# Cusp depth above a conformally filled trench

A perfectly conformal film of thickness $t$ closes a vertical trench of width $W$ once $t$ exceeds $W/2$. Its top surface then carries a groove along the trench centre, whose depth below the surrounding flat film is

$$\delta = t-\sqrt{t^2-\frac{W^2}{4}} .$$

For $t$ much larger than $W$ this tends to $W^2/(8t)$. The derivation reduces the film profile to one geometric question: how far is a point above the trench from the nearest part of the original surface?

## Premises and conventions

The cross-section is the same along the whole length of the trench, so two coordinates suffice. Let $x$ run across the trench, with $x=0$ at its centre, and let $y$ point upwards, with $y=0$ at the original wafer surface.

1. **Shape.** Before deposition the surface consists of the flat field $y=0$ for $|x|\ge W/2$, two vertical sidewalls at $x=\pm W/2$, and a flat bottom at $y=-D$. The upper corners are sharp and lie at $(\pm W/2,\,0)$.
2. **Conformal growth.** After deposition of thickness $t$, the film occupies every point of the initially open space whose shortest distance $d$ to the original surface is at most $t$. A sharp corner counts as a point of that surface, and the film grows radially around it.
3. **Thickness and depth.** The film satisfies $t>W/2$, and the trench satisfies $D\ge W/2$. The second condition is the meaning of "deep" here.

The thickness $t$ is measured on the flat field. The cusp depth $\delta$ is the height of the field surface minus the height of the lowest point of the film surface above the trench.

## Step 1: The trench is completely filled

Take a point inside the trench, with $|x|<W/2$ and $-D<y\le 0$. The nearer sidewall lies at the horizontal distance $W/2-|x|$. The shortest distance to the original surface can be no larger than this, so

$$d\le \frac W2-|x|\le\frac W2<t .$$

By premise 2 the point belongs to the film. This holds for every point inside the trench, so no void remains, and the film surface lies entirely above $y=0$.

## Step 2: The nearest surface point is a corner

Now take a point $(x,y)$ above the opening, with $|x|<W/2$ and $y>0$. Define its horizontal distance to the nearer corner as

$$a=\frac W2-|x| .$$

Consider first the field and the sidewalls. Every point $(x',y')$ on them has $|x'|\ge W/2$ and $y'\le 0$. Its horizontal separation from $(x,y)$ is therefore at least $a$, and its vertical separation is at least $y$. By Pythagoras its distance is at least $\sqrt{a^2+y^2}$. The nearer corner has exactly this distance, so no other point of the field or sidewalls is closer.

The trench bottom remains. Its distance from $(x,y)$ is $y+D$. Because $D\ge W/2\ge a$,

$$y+D\ge y+a\ge\sqrt{a^2+y^2}.$$

The last inequality follows by squaring: $(y+a)^2=y^2+a^2+2ay$, and $2ay\ge0$. The bottom is therefore no closer than the corner, and

$$d=\sqrt{\left(\frac W2-|x|\right)^2+y^2}.$$

## Step 3: The film profile

The film surface above the opening is the set of points with $d=t$. Solving for the positive height $y=h(x)$ gives

$$h(x)=\sqrt{t^2-\left(\frac W2-|x|\right)^2},\qquad |x|\le\frac W2 .$$

The square root is real because $W/2-|x|\le W/2<t$. The profile consists of two circular arcs of radius $t$, one centred on each upper corner.

Above the field, the nearest original surface point lies straight below, at distance $y$. The film height there is $t$. The arcs join this flat surface continuously, since $h(\pm W/2)=t$.

The arcs also obey the growth law expected of a conformal film: the surface advances along its own normal by one unit of length per unit of $t$. For $0<x<W/2$, differentiation gives

$$\frac{\partial h}{\partial t}=\frac{t}{h},\qquad
\frac{\partial h}{\partial x}=\frac{W/2-x}{h}.$$

The normal advance per unit of $t$ is the vertical advance divided by $\sqrt{1+(\partial h/\partial x)^2}$. From $h^2+(W/2-x)^2=t^2$, this square root equals $t/h$. The normal advance is thus $(t/h)/(t/h)=1$.

## Step 4: The cusp and its depth

The height $h$ increases with $|x|$, because the subtracted term $(W/2-|x|)^2$ decreases. The lowest point is therefore at the centre:

$$h(0)=\sqrt{t^2-\frac{W^2}{4}} .$$

Subtracting it from the field height $t$ gives the result:

$$\boxed{\;\delta=t-\sqrt{t^2-\frac{W^2}{4}}\;}$$

The slope at the centre jumps from $-(W/2)/h(0)$ on the left to $+(W/2)/h(0)$ on the right. The minimum is thus a sharp cusp. Each side makes an angle $\theta$ with the horizontal, where

$$\tan\theta=\frac{W/2}{\sqrt{t^2-W^2/4}},\qquad \sin\theta=\frac{W}{2t}.$$

## Step 5: The thick-film limit

Multiply and divide $\delta$ by $t+\sqrt{t^2-W^2/4}$. The numerator becomes $t^2-(t^2-W^2/4)=W^2/4$, so

$$\delta=\frac{W^2/4}{t+\sqrt{t^2-W^2/4}} .$$

When $W/t\to0$, the square root divided by $t$ tends to 1, and the denominator divided by $2t$ also tends to 1. Hence

$$\delta\simeq\frac{W^2}{8t}\qquad (t\gg W),$$

where the sign $\simeq$ means that the ratio of the two sides tends to 1.

The error of this estimate has a simple form. Squaring $t-\delta=\sqrt{t^2-W^2/4}$ and cancelling $t^2$ gives

$$2t\delta-\delta^2=\frac{W^2}{4}.$$

Division by $2t$ yields

$$\frac{W^2}{8t}=\delta-\frac{\delta^2}{2t}=\delta\left(1-\frac{\delta}{2t}\right).$$

The estimate is therefore too small by the fraction $\delta/(2t)$ of the true depth.

## Step 6: Thickness needed for a chosen cusp depth

The same relation, $2t\delta-\delta^2=W^2/4$, can be solved for the thickness:

$$t=\frac{\delta}{2}+\frac{W^2}{8\delta},\qquad 0<\delta<\frac W2 .$$

This thickness meets the filling condition, because

$$t-\frac W2=\frac{(W/2-\delta)^2}{2\delta}>0 .$$

It also gives $t-\delta=(W^2/4-\delta^2)/(2\delta)>0$, as the positive square root requires.

Additional deposition makes the cusp shallower. Differentiating the boxed result gives

$$\frac{d\delta}{dt}=1-\frac{t}{\sqrt{t^2-W^2/4}}<0 .$$

The cusp bottom rises faster than the field surface because it is the meeting point of two inclined fronts. In the thick-film limit $\delta$ is inversely proportional to $t$, so halving the cusp depth requires twice the thickness.

## Numerical illustration: tungsten plug fill

Consider a contact trench that is 100 nm wide and 400 nm deep when tungsten deposition starts. The tungsten is modelled as perfectly conformal, and its thickness on the field is 150 nm. Half the trench width is 50 nm, so both the filling condition $t>W/2$ and the depth condition $D\ge W/2$ are met.

The height of the cusp bottom above the original wafer surface is

$$h(0)=\sqrt{t^2-W^2/4}=141.4\ \text{nm},$$

and the cusp depth is

$$\delta=t-h(0)=8.58\ \text{nm}.$$

The thick-film estimate $W^2/(8t)$ gives 8.33 nm. It is too small by 2.86 % of the true depth, in agreement with $\delta/(2t)$. Each side of the cusp is inclined at $\theta=19.5^\circ$ to the horizontal at the centre.

To reduce the cusp depth to 5 nm by deposition alone, the field thickness must reach

$$t=\frac{\delta}{2}+\frac{W^2}{8\delta}=252.5\ \text{nm}.$$

This requires a further 102.5 nm of conformal tungsten.

The cusp depth falls steeply just after the trench has closed and then ever more slowly, while the thick-film estimate approaches it from below. Both are plotted against the field thickness $t$ for the trench width $W=100$ nm. The exact curve reaches the target depth of 5 nm at $t=252.5$ nm.

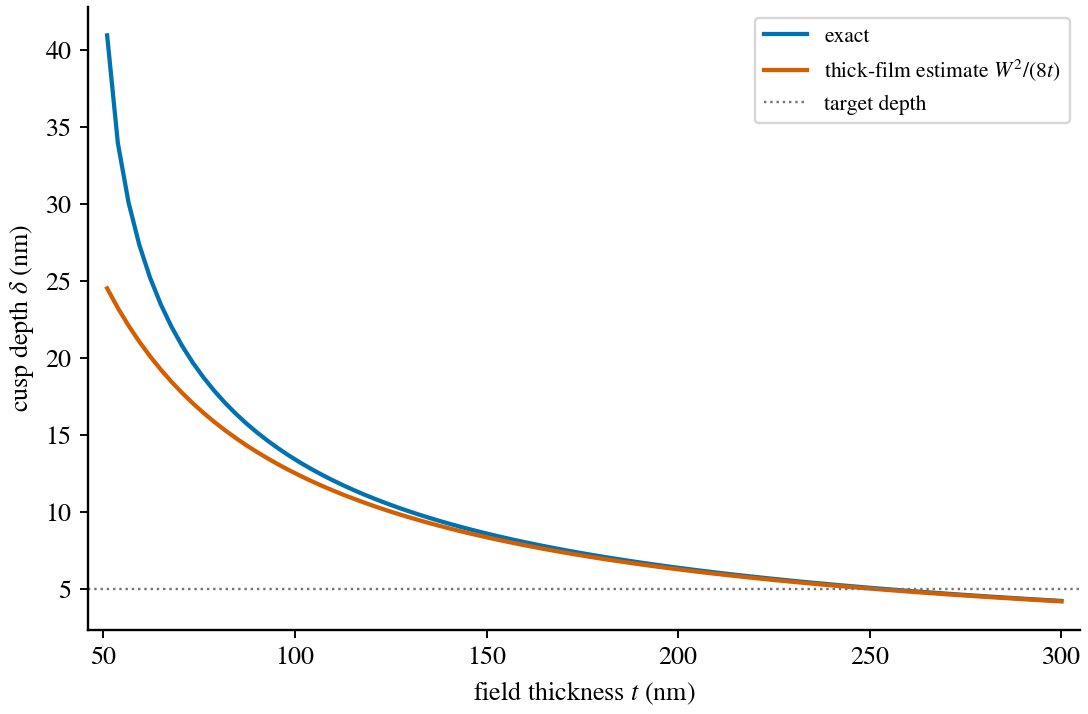

